\section*{Circular undercut front in a linearly graded alloy}

\subsection*{1. Premises and conventions}

An etchant attacks a flat alloy layer beside the straight edge of an inert mask. Let $z\ge 0$ be the depth below the original surface and let $x$ be the lateral distance from the mask edge, with $x>0$ beneath the mask. The edge is the line $x=z=0$, and nothing varies along it, so the problem is two-dimensional. The mask covers $z=0$, $x>0$ and stays in place.

The derivation uses three premises.

\begin{enumerate}
\item The etch is isotropic and limited by the local reaction. The front moves along its own normal at a speed set by the composition at that depth.
\item The composition is graded so that the speed is linear in depth over the whole region reached by the etch:
\begin{equation}
v(z)=v_0+gz,\qquad v_0>0,\quad g>0. \label{speed}
\end{equation}
\item At $t=0$ etching starts from the mask-edge line. Section 6 adds the open surface beside the mask.
\end{enumerate}

In a short time $dt$, each point of the front removes the solid within a distance $v\,dt$. Chaining such steps gives a path from the edge into the solid. A point is therefore removed at the time
\begin{equation}
T(x,z)=\min_{\text{paths}}\int\frac{ds}{v}, \label{fermat}
\end{equation}
where $ds$ is the path length and every path stays in $z\ge0$. The front at time $t$ is the curve $T(x,z)=t$.

\paragraph{Predict.} Consider a point on the underside of the mask, at $z=0$ and $x>0$. Does the fastest path to it run straight along the mask?

\paragraph{Answer.} It does not. The speed grows with depth, so a path that dips slightly gains speed to first order in the dip, while its length grows to second order. The fastest path dives and returns. Sections 2 to 4 find its shape and prove that it is fastest.

\subsection*{2. The shape of the rays}

Define a length and a shifted depth,
\begin{equation}
L=\frac{v_0}{g},\qquad Z=z+L,\qquad\text{so that}\qquad v=gZ. \label{shift}
\end{equation}
The original surface is $Z=L$, and the source is the point $(x,Z)=(0,L)$. On a descending piece of path written as $x(Z)$, the travel time is
\begin{equation}
t=\frac1g\int\frac{\sqrt{1+x'^2}}{Z}\,dZ,\qquad x'=\frac{dx}{dZ}. \label{functional}
\end{equation}

\paragraph{Predict.} The integrand contains $x'$ but not $x$. What does the Euler--Lagrange equation give at once?

\paragraph{Answer.} It gives a conserved quantity, the derivative of the integrand with respect to $x'$. Let $\theta$ be the angle between the path and the downward vertical, so that $\sin\theta=x'/\sqrt{1+x'^2}$. Then
\begin{equation}
\frac{\sin\theta}{Z}=\frac1\rho=\text{constant}. \label{snell}
\end{equation}
This is Snell's law for a continuously graded medium. The constant has been named $1/\rho$ because $\rho$ turns out to be a radius. To see this, differentiate $Z=\rho\sin\theta$ and use $dx=\tan\theta\,dZ$:
\begin{equation}
dZ=\rho\cos\theta\,d\theta,\qquad dx=\rho\sin\theta\,d\theta,\qquad ds=\rho\,d\theta. \label{arc}
\end{equation}
The path turns through equal angles in equal lengths, so it is an arc of a circle of radius $\rho$. The expressions in \eqref{arc} remain smooth at $\theta=\pi/2$, where the ray is horizontal and starts to rise, so the same arc continues through its deepest point.

Let the ray leave the edge at the angle $\theta_0$, with $0<\theta_0<\pi/2$. Since $Z=L$ there, $\rho=L/\sin\theta_0$, and integration of \eqref{arc} gives
\begin{equation}
x=L\,\frac{\cos\theta_0-\cos\theta}{\sin\theta_0},\qquad
Z=L\,\frac{\sin\theta}{\sin\theta_0}. \label{ray}
\end{equation}
The centre of this circle lies at $x=\rho\cos\theta_0$ on the line $Z=0$, where the linear speed law extrapolates to zero. The limiting ray $\theta_0\to0$ is the vertical line $x=0$.

\subsection*{3. From rays to the front}

The time along a ray follows from $ds=\rho\,d\theta$ and $v=g\rho\sin\theta$:
\begin{equation}
gt=\int_{\theta_0}^{\theta}\frac{d\vartheta}{\sin\vartheta}
=\ln\frac{\tan(\theta/2)}{\tan(\theta_0/2)}. \label{time}
\end{equation}

\paragraph{Predict.} The front joins the ends of all rays at one common time. Which quantity should be held fixed, and which should be eliminated?

\paragraph{Answer.} Hold $t$ fixed and eliminate the launch angle. Set
\begin{equation}
\tau=gt,\qquad E=e^{\tau},\qquad q=\tan(\theta_0/2). \label{defs}
\end{equation}
Equation \eqref{time} then reads $\tan(\theta/2)=qE$. The half-angle formulas are
\begin{equation}
\sin\theta_0=\frac{2q}{1+q^2},\quad \cos\theta_0=\frac{1-q^2}{1+q^2},\quad
\sin\theta=\frac{2qE}{1+q^2E^2},\quad \cos\theta=\frac{1-q^2E^2}{1+q^2E^2}. \label{half}
\end{equation}
Inserted in \eqref{ray}, they give $Z$ directly. For $x$, the numerator over the common denominator is
\begin{equation}
(1-q^2)(1+q^2E^2)-(1-q^2E^2)(1+q^2)=2q^2(E^2-1). \label{numerator}
\end{equation}
Hence
\begin{equation}
x=L\,\frac{q(E^2-1)}{1+q^2E^2},\qquad
Z=L\,\frac{E(1+q^2)}{1+q^2E^2}. \label{frontparam}
\end{equation}

To remove $q$, form the sum $x^2+Z^2+L^2$. Its numerator over $(1+q^2E^2)^2$, divided by $L^2$, is
\begin{align}
&q^2(E^2-1)^2+E^2(1+q^2)^2+(1+q^2E^2)^2 \nonumber\\
&\quad=1+q^2+E^2+2q^2E^2+q^4E^2+q^2E^4+q^4E^4 \nonumber\\
&\quad=(1+q^2)(1+E^2)(1+q^2E^2). \label{factor}
\end{align}
One factor $1+q^2E^2$ cancels. Since $1+E^2=2E\cosh\tau$, what remains is
\begin{equation}
x^2+Z^2+L^2=2LZ\cosh\tau. \label{key}
\end{equation}

\paragraph{Predict.} Complete the square in $Z$. What curve is this?

\paragraph{Answer.} Moving the term in $Z$ to the left and adding $L^2\cosh^2\tau$ to both sides gives
\begin{equation}
x^2+(Z-L\cosh\tau)^2=L^2(\cosh^2\tau-1)=L^2\sinh^2\tau. \label{circleZ}
\end{equation}
The ray ends lie on a circle. With $z=Z-L$,
\begin{equation}
x^2+(z-z_c)^2=R^2,\qquad
z_c=\frac{v_0}{g}\bigl(\cosh gt-1\bigr),\qquad
R=\frac{v_0}{g}\sinh gt. \label{circle}
\end{equation}

\subsection*{4. Proof that these rays arrive first}

The Euler--Lagrange equation finds stationary paths. The front needs the minimum in \eqref{fermat}, so a further argument is required. Replace $t$ in \eqref{key} by a function $T(x,z)$ and subtract 1 from the resulting hyperbolic cosine:
\begin{equation}
\cosh(gT)=C,\qquad C=\frac{x^2+Z^2+L^2}{2LZ}=1+\frac{x^2+z^2}{2L(z+L)},\qquad T\ge0. \label{T}
\end{equation}
This $T$ vanishes at the edge and is positive and smooth elsewhere in $z\ge0$.

\paragraph{Predict.} A front that advances by $v\,dt$ along its normal crosses a distance $v\,dt$ while $T$ grows by $dt$. What must $|\nabla T|$ equal?

\paragraph{Answer.} It must equal $1/v$. To check this, differentiate $C$:
\begin{equation}
\frac{\partial C}{\partial x}=\frac{x}{LZ},\qquad
\frac{\partial C}{\partial Z}=\frac1L-\frac{C}{Z}. \label{dC}
\end{equation}
The sum of squares is
\begin{equation}
|\nabla C|^2=\frac{x^2+Z^2-2CLZ}{L^2Z^2}+\frac{C^2}{Z^2}
=\frac{C^2-1}{Z^2}, \label{gradC}
\end{equation}
because $x^2+Z^2-2CLZ=-L^2$ by the definition of $C$. Since $\nabla C=g\sinh(gT)\,\nabla T$ and $\sinh^2(gT)=C^2-1$,
\begin{equation}
|\nabla T|=\frac{1}{gZ}=\frac1v. \label{eikonal}
\end{equation}

Now take any path in $z\ge0$ from the edge to a point $P$, and follow it from the last moment at which it leaves the edge. Along it,
\begin{equation}
\int\frac{ds}{v}=\int|\nabla T|\,ds\;\ge\;\int\nabla T\cdot d\mathbf r=T(P). \label{bound}
\end{equation}
No path reaches $P$ sooner than $T(P)$. It remains to show that one path attains this bound.

For $P=(x,Z)$ with $x>0$ and $Z\ge L$, the point of the line $Z=0$ equidistant from $P$ and the source lies at
\begin{equation}
a=\frac{x^2+Z^2-L^2}{2x}>0. \label{centre}
\end{equation}
The circle about it through both points supplies an arc of the form \eqref{ray}, and the travel time along that arc satisfies \eqref{key}, so it equals $T(P)$. The arc is also permitted. As a function of $x$ its shifted depth is $\sqrt{\rho^2-(x-a)^2}$, which is concave, so between its ends it stays at or below the depth of the shallower end, and hence in $z\ge0$. For $x=0$ the vertical line does the same, with travel time $g^{-1}\ln(Z/L)$, which satisfies \eqref{T}. The minimum is therefore $T(P)$, and the part of circle \eqref{circle} with $x\ge0$, $z\ge0$ is the front beneath the mask.

\subsection*{5. The undercut directly beneath the mask}

\paragraph{Predict.} The circle has radius $R$. Is the undercut at $z=0$ equal to $R$?

\paragraph{Answer.} It is smaller, because the centre lies at $z_c>0$ and the widest part of the circle lies at that depth. Setting $z=0$ in \eqref{circle} gives the undercut $u$:
\begin{align}
u^2&=R^2-z_c^2=L^2\bigl[\sinh^2\tau-(\cosh\tau-1)^2\bigr] \nonumber\\
&=2L^2(\cosh\tau-1)=4L^2\sinh^2(\tau/2). \label{u2}
\end{align}
The positive root is
\begin{equation}
u=\frac{2v_0}{g}\sinh\frac{gt}{2}. \label{undercut}
\end{equation}
The identity $\sinh\tau=2\sinh(\tau/2)\cosh(\tau/2)$ relates it to the greatest lateral reach:
\begin{equation}
R=u\cosh\frac{gt}{2}. \label{reach}
\end{equation}

The ray that ends at the undercut tip starts and finishes at $Z=L$, so its centre lies at $x=u/2$. Its radius is $\rho=\sqrt{L^2+u^2/4}=L\cosh(\tau/2)$, and its greatest depth is
\begin{equation}
d=\rho-L=\frac{v_0}{g}\Bigl(\cosh\frac{gt}{2}-1\Bigr). \label{dive}
\end{equation}
This confirms the first prediction. A straight path along the mask would need the time $u/v_0=(2/g)\sinh(gt/2)$, which exceeds $t$ because $\sinh y>y$ for $y>0$.

The slope of the wall where it meets the mask also follows. The radius drawn from the centre $(0,z_c)$ to the tip $(u,0)$ is normal to the wall. The wall is therefore tilted from the vertical by an angle $\delta$ with
\begin{equation}
\sin\delta=\frac{z_c}{R}=\frac{\cosh\tau-1}{\sinh\tau}=\tanh\frac{gt}{2}. \label{tilt}
\end{equation}
Going down from the mask, the wall first moves outward, away from the opening, until it reaches the depth $z_c$.

\subsection*{6. Adding the open surface}

Let the whole surface $z=0$, $x\le0$ be exposed at $t=0$. Each exposed line at $x=s\le0$ acts as a source, and its arrival time is \eqref{T} with $x$ replaced by $x-s$.

\paragraph{Predict.} Does this exposed surface change the front beneath the mask?

\paragraph{Answer.} It does not. The arrival time increases with $(x-s)^2$. For $x>0$ the smallest value of $(x-s)^2$ occurs at $s=0$, so the mask edge provides the first arrival. For $x\le0$ the first arrival comes from $s=x$, directly above, and the floor of the opening is flat at the depth
\begin{equation}
D=\frac{v_0}{g}\bigl(e^{gt}-1\bigr)=z_c+R. \label{floor}
\end{equation}
The floor meets the arc at its lowest point, where the tangent is horizontal, so the full profile has no corner there.

\subsection*{7. Approach to the uniform layer}

\paragraph{Predict.} Let $g\to0$ at fixed $v_0$ and $t$. Which changes first, the floor depth or the undercut?

\paragraph{Answer.} Expand \eqref{circle}, \eqref{undercut} and \eqref{floor} in powers of $\tau=gt$:
\begin{align}
u&=v_0t\Bigl(1+\frac{\tau^2}{24}+\cdots\Bigr), &
R&=v_0t\Bigl(1+\frac{\tau^2}{6}+\cdots\Bigr), \label{seriesa}\\
z_c&=v_0t\Bigl(\frac{\tau}{2}+\cdots\Bigr), &
D&=v_0t\Bigl(1+\frac{\tau}{2}+\cdots\Bigr). \label{seriesb}
\end{align}
As $\tau\to0$ the front becomes a circle of radius $v_0t$ centred on the mask edge, which is the uniform-layer result. The grade shifts the centre and deepens the floor in first order. It changes the radius and the undercut in second order.

The lengths $D$, $R$ and $u$, each divided by the uniform-layer value $v_0t$, are plotted from the full expressions against $gt$, which is the only parameter left in these ratios. The floor depth leaves the uniform value with a finite slope, whereas the lateral reach and the undercut start out flat. The undercut stays closest to the uniform value throughout.

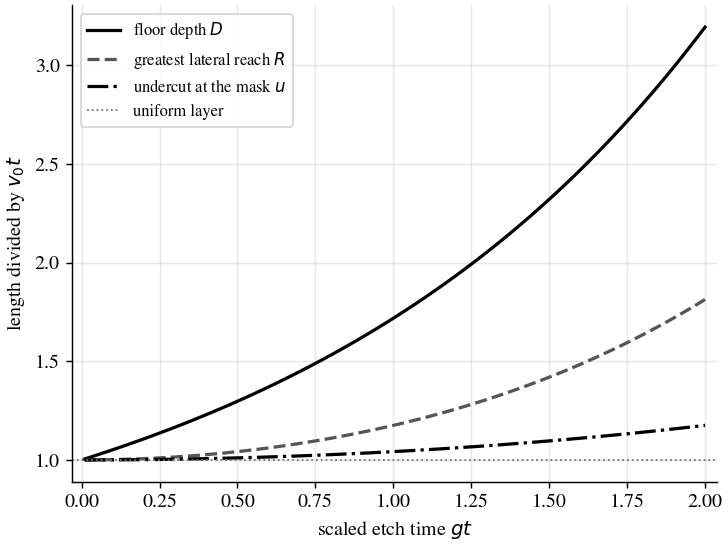

\subsection*{8. Numerical illustration: weakly graded AlGaAs}

Take a model AlGaAs layer of thickness 2000 nm. Its aluminium fraction $X$ rises linearly from 0.20 at the surface to 0.24 at the bottom. The etch speed is assumed to be linear in composition, $v=v_0+\kappa(X-X_{\mathrm s})$, where $X_{\mathrm s}$ is the surface fraction. The assumed surface speed is $v_0=$ 2 nm/s, and the assumed coefficient is $\kappa=$ 10 nm/s per unit of aluminium fraction. The results belong to this model.

If $X_{\mathrm b}$ is the bottom fraction and $H$ the thickness, then
\begin{equation}
g=\kappa\,\frac{X_{\mathrm b}-X_{\mathrm s}}{H}. \label{gmodel}
\end{equation}
The speed increases by 0.200 nm/s for each micrometre of depth, and $L=v_0/g$ is 10 micrometres. An etch of 500 s gives $gt=$ 0.100.

\paragraph{Predict.} A uniform layer with the surface composition would give an undercut and a floor depth of 1000.0 nm each. Use \eqref{seriesa} and \eqref{seriesb} to estimate both changes before reading the table.

\begin{center}
\begin{tabular}{lr}
Quantity & Value (nm)\\
\hline
Undercut at the mask, $u$ & 1000.4\\
Greatest lateral reach, $R$ & 1001.7\\
Depth of the centre, $z_c$ & 50.0\\
Depth of the floor, $D$ & 1051.7\\
Deepest point of the ray to the tip, $d$ & 12.5
\end{tabular}
\end{center}

\paragraph{Answer.} The undercut exceeds the uniform value by 0.417 nm, and the leading term $v_0t\,\tau^2/24$ gives 0.417 nm. The floor exceeds it by 51.7 nm, which is 124 times the change in the undercut. The wall at the mask is tilted by 2.86 degrees from the vertical. The floor lies inside the layer, at an aluminium fraction of 0.221, so the linear speed law covers the whole etched region. In this model the weak grade shows in the floor depth and the wall tilt, while the undercut at the mask stays close to $v_0t$.